## Limits and scaling of the shrinking-core model: Li₄Ti₅O₁₂ to Li₇Ti₅O₁₂

### Premises and dimensionless groups

A sphere of radius $R$ takes up lithium. A shell of the lithium-rich phase surrounds a core of radius $r_c$ at the uniform coexistence concentration of the lithium-poor phase. The shell starts with zero thickness. At the interface its concentration is the coexistence value $c_\mathrm{eq}$, which exceeds the core concentration by the gap $\rho$. The diffusivity $D$ in the shell, $c_\mathrm{eq}$ and $\rho$ are constants, and volume change is left out.

Let the surface be held at $c_\mathrm{eq}+\Delta c$. The six quantities $r_c, R, t, D, \Delta c, \rho$ involve length, time and amount, so three groups remain:

$$y=\frac{r_c}{R},\qquad \tau=\frac{Dt}{R^2},\qquad \varepsilon=\frac{\Delta c}{\rho}.$$

With $x=r/R$ and $\varphi=(c-c_\mathrm{eq})/\Delta c$, the problem in the shell is

$$\partial_\tau(x\varphi)=\partial_x^2(x\varphi),\quad \varphi(1)=1,\quad \varphi(y)=0,\quad \frac{dy}{d\tau}=-\varepsilon\,\partial_x\varphi\big|_{x=y}.$$

### Constant surface excess: small $\varepsilon$

Multiply the diffusion equation by $1-x$ and integrate from $y$ to 1. Two integrations by parts and the interface condition give

$$\frac{d}{d\tau}\int_y^1x(1-x)\varphi\,dx=1+\frac{y(1-y)}{\varepsilon}\frac{dy}{d\tau}.$$

Integration from $\tau=0$, where $y=1$, yields

$$\tau=\frac{q(y)}{6\varepsilon}+\int_y^1x(1-x)\varphi\,dx,\qquad q(y)=1-3y^2+2y^3.$$

The maximum principle gives $0\le\varphi\le1$, so the integral lies between 0 and $q/6$. Hence

$$\frac{q}{6\varepsilon}\le\tau\le(1+\varepsilon)\frac{q}{6\varepsilon}.$$

For $\varepsilon\ll1$ the lower bound is the leading result. It is the quasi-steady law

$$1-3y^2+2y^3=\frac{t}{t_f},\qquad t_f=\frac{\rho R^2}{6D\,\Delta c}.$$

The quasi-steady profile $\varphi=(1-y/x)/(1-y)$ makes the integral equal to $(1-y)^2/6$. Since $q=(1-y)^2(1+2y)$, the time to reach a fixed $y$ is, to first order,

$$t=t_f\,q(y)\left[1+\frac{\varepsilon}{1+2y}\right].$$

The relative delay is $\varepsilon/3$ for a thin shell and tends to $\varepsilon$ for a small core.

### Large $\varepsilon$ in a thin shell

While the shell is much thinner than $R$, it is planar. With $z$ the depth below the surface, the excess is $\Delta c\,[1-\operatorname{erf}(z/2\sqrt{Dt})/\operatorname{erf}\lambda]$ and the interface lies at $z=2\lambda\sqrt{Dt}$. The interface balance requires

$$\sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon.$$

- For $\varepsilon\ll1$, $\lambda^2\simeq(\varepsilon/2)(1-\varepsilon/3)$, in agreement with the thin-shell delay above.
- For $\varepsilon\gg1$, $\operatorname{erf}\lambda\to1$ and $\lambda^2\simeq\ln\varepsilon-\tfrac12\ln(\pi\ln\varepsilon)$. To leading order, $\lambda^2$ then rises logarithmically with the excess.

Taking $\lambda=1$ as the marker between these regimes places the crossover at $\varepsilon$ = 4.06.

### Early and late times

Return to $\varepsilon\ll1$ and write $\theta=t/t_f$. The converted volume fraction is $X=1-y^3$.

**Early, $\theta\ll1$.** Put $y=1-\delta$. Then $3\delta^2-2\delta^3=\theta$, so

$$\delta\simeq\sqrt{\frac{\theta}{3}}+\frac{\theta}{9},\qquad X\simeq\sqrt{3\theta}-\frac{2\theta}{3}.$$

**Late, $\varepsilon\ll1-\theta\ll1$.** To leading order in $\varepsilon$, $3y^2-2y^3=1-\theta$. With $s=\sqrt{(1-\theta)/3}$,

$$y\simeq s+\frac{s^2}{3},\qquad 1-X\simeq s^3(1+s).$$

The two regimes mirror each other because $q(1-y)=1-q(y)$. The interface speed $-dy/d\theta=1/[6y(1-y)]$ is smallest at $y=1/2$, which is reached at $\theta=1/2$. This is the crossover, and there $X=7/8$: the last eighth of the volume takes half of the time.

### Constant flux

Let an inward flux $j$, in amount per area and time, enter the surface. In quasi-steady diffusion the same total current crosses every spherical surface in the shell, so

$$c-c_\mathrm{eq}=\frac{jR}{D}\left(\frac1y-\frac1x\right),\qquad c_s-c_\mathrm{eq}=\frac{jR}{D}\left(\frac1y-1\right),$$

where $c_s$ is the surface concentration. The current converts the core at the rate set by $1-y^3=t/t_n$, with the nominal time $t_n=\rho R/(3j)$.

Suppose the plateau ends when the surface excess reaches $\Delta c_\mathrm{max}$. From here on, $\varepsilon=\Delta c_\mathrm{max}/\rho$, and $t_f$ is evaluated at $\Delta c_\mathrm{max}$. The utilisation, meaning the fraction converted at that moment, is

$$X=1-(1+\kappa)^{-3},\qquad \kappa=\frac{D\,\Delta c_\mathrm{max}}{jR}=\frac{3\varepsilon Dt_n}{R^2}=\frac{t_n}{2t_f}.$$

Its limits are

$$X\simeq3\kappa-6\kappa^2\quad(\kappa\ll1),\qquad X\simeq1-\kappa^{-3}+3\kappa^{-4}\quad(\kappa\gg1).$$

The leading asymptotes $3\kappa$ and 1 meet at $\kappa=1/3$, where $X=37/64$. At fixed $t_n$ this corresponds to the radius $R_\times=3\sqrt{\varepsilon Dt_n}$. For $R\gg R_\times$ the utilisation falls as $R^{-2}$ at fixed $t_n$, but as $R^{-1}$ at fixed $j$.

### A second bound on the constant-flux law

The quasi-steady shell stores, per unit surface area, the excess

$$R\int_y^1(c-c_\mathrm{eq})x^2dx=\frac{jR^2}{D}\left[\frac{1-y^3}{3y}-\frac{1-y^2}{2}\right].$$

Differentiate with respect to time, using $dy/dt=-j/(\rho Ry^2)$, and divide by $j$. The share of the incoming flux needed for storage is

$$\sigma=\frac{jR}{\rho D}\,\frac{1-y^3}{3y^4}.$$

It grows as $y$ falls. At the end of the plateau,

$$\sigma=\frac{\varepsilon(1+\kappa)\left[(1+\kappa)^3-1\right]}{3\kappa}.$$

Consistency of the quasi-steady law requires $\sigma\ll1$. For small $\kappa$, $\sigma\to\varepsilon$. For large $\kappa$, $\sigma\simeq\varepsilon\kappa^3/3$, which reaches 1 at $\kappa_*=(3/\varepsilon)^{1/3}$. The high-utilisation form therefore needs $1\ll\kappa\ll\kappa_*$: the unconverted fraction $\kappa^{-3}$ must stay well above $\varepsilon/3$.

### Numbers for a model titanate particle

Take a core of composition Li₄Ti₅O₁₂ and a shell that is full at Li₇Ti₅O₁₂. Let the shell coexist with the core at a lithium content of $7-b$ per formula unit, with an assumed $b$ = 0.05. With equal volumes per formula unit in both phases, that volume cancels:

$$\varepsilon=\frac{b}{3-b},$$

which is 0.0169. The diffusivity is assumed to be $D$ = 10⁻¹² cm²/s. The results below belong to this model.

For $R$ = 200 nm and a surface held at the full composition, $t_f$ = 3930 s. The bounds place complete conversion between this time and 4000 s.

For constant flux with $t_n$ = 3600 s, the crossover radius is $R_\times$ = 234 nm, and $\kappa_*$ = 5.61. At the end of the plateau:

| $R$ (nm) | $\kappa$ | $X$ | $\sigma$ |
|---|---|---|---|
| 100 | 1.83 | 0.956 | 0.189 |
| 200 | 0.458 | 0.677 | 0.0377 |
| 400 | 0.114 | 0.277 | 0.0211 |
| 800 | 0.0286 | 0.0811 | 0.0179 |

The largest particle lies in the small-$\kappa$ regime, where the two-term form gives $X$ = 0.0809. In the smallest particle $\sigma$ exceeds one tenth, while in the other three it stays below. Reducing $R$ at fixed $t_n$ thus raises the utilisation and also raises $\sigma$ at the end of the plateau.

With growing radius the utilisation $X$ bends away from 1 and approaches the asymptote $3\kappa$, while the storage share $\sigma$ falls towards $\varepsilon$. The two asymptotes of $X$ meet at $R_\times$ = 234 nm. The curves show the constant-flux results at the end of the plateau against $R$, with $t_n$ = 3600 s, $D$ = 10⁻¹² cm²/s and $b$ = 0.05 held fixed.

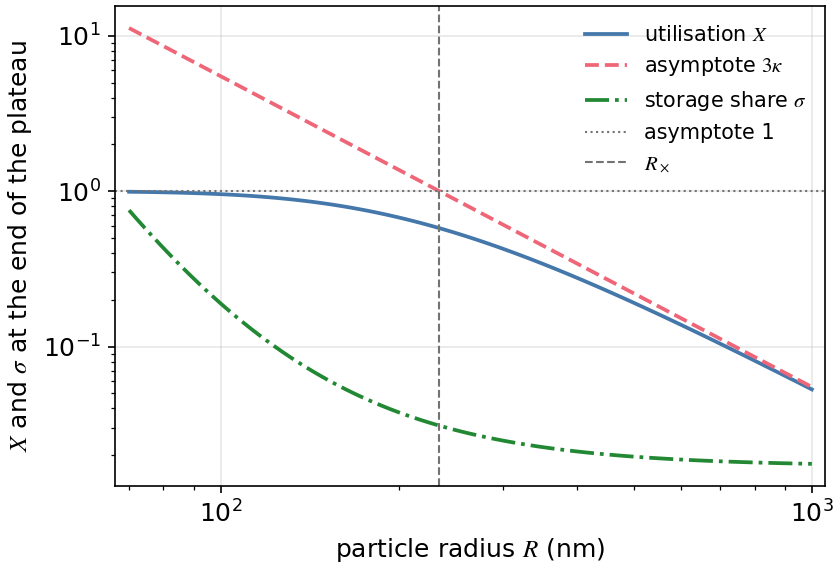

